A two-level model needs a gap of at least 6 eV between its coupled levels, and its lower level must be known to within 0.1 eV. Uncoupled, the levels lie at 0 and $d = 4$ eV. Two coupling strengths are on offer, $v = 1.5$ eV and $v = 2.5$ eV. Choose one, and choose how to compute the level: by summing the perturbation series in $v$, or by diagonalizing the 2 × 2 matrix.

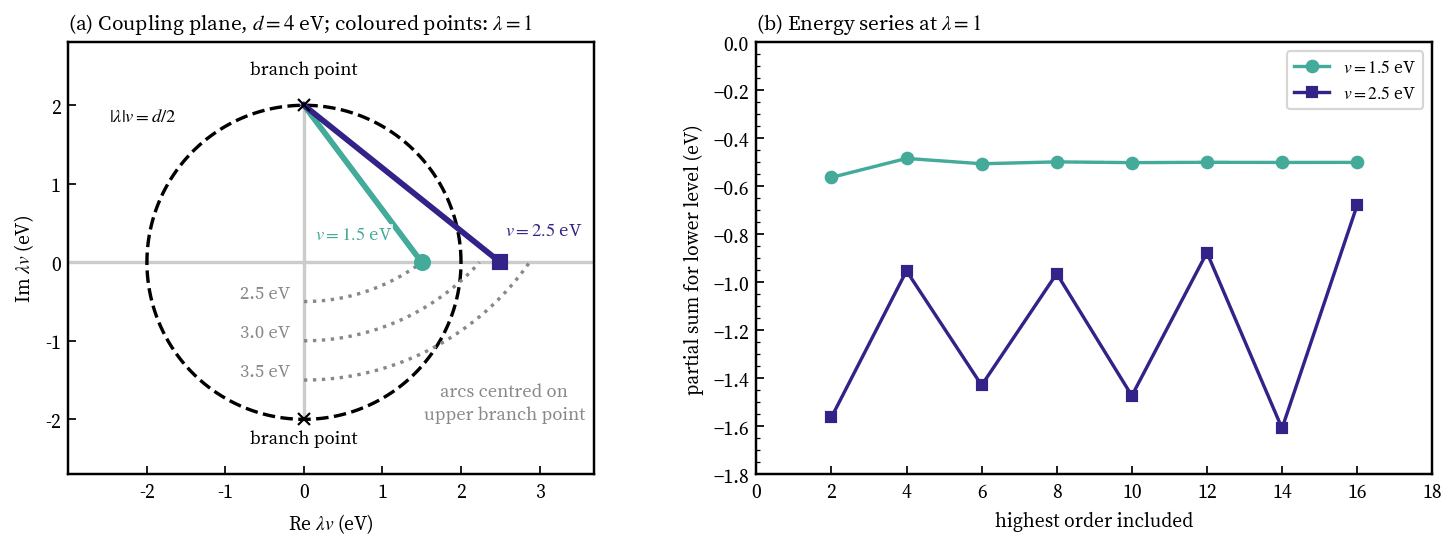

**Turn the gap into a length.** The coupled levels are

$$E_\pm = \frac d2 \pm \sqrt{\left(\frac d2\right)^2 + v^2}.$$

In panel (a), the square root is the length of the slanted line from the upper branch point to the coloured marker. The gap is twice that length, so the line must measure at least 3.0 eV.

**Choose the coupling.** Follow the 3.0 eV arc to the horizontal axis. Only markers at or to the right of its landing point meet the need. The teal one falls short; the dark blue one passes.

**See where the series fails.** The dark blue marker lies outside the dashed circle. The factor $\lambda$ scales the coupling, and at the branch points, where it is imaginary, the two levels merge. The series in $\lambda$ diverges beyond that distance from the origin in every direction, including along the real axis, where the levels only move apart. An early partial sum could still be close enough, so test the sums against the level itself.

**Estimate the level and choose the method.** Read the length of the dark blue line by placing its marker between the landing points of the 3.0 and 3.5 eV arcs. Subtract this length from 2 eV to get the lower level, then lay a ruler across panel (b) at that energy. The dark blue sums jump from one side of it to the other, and none comes within 0.2 eV. After order 8 the jumps widen, and higher orders miss by more. That leaves diagonalization.

**Choice:** $v = 2.5$ eV, with diagonalization. The gap exceeds the requirement by about 0.4 eV.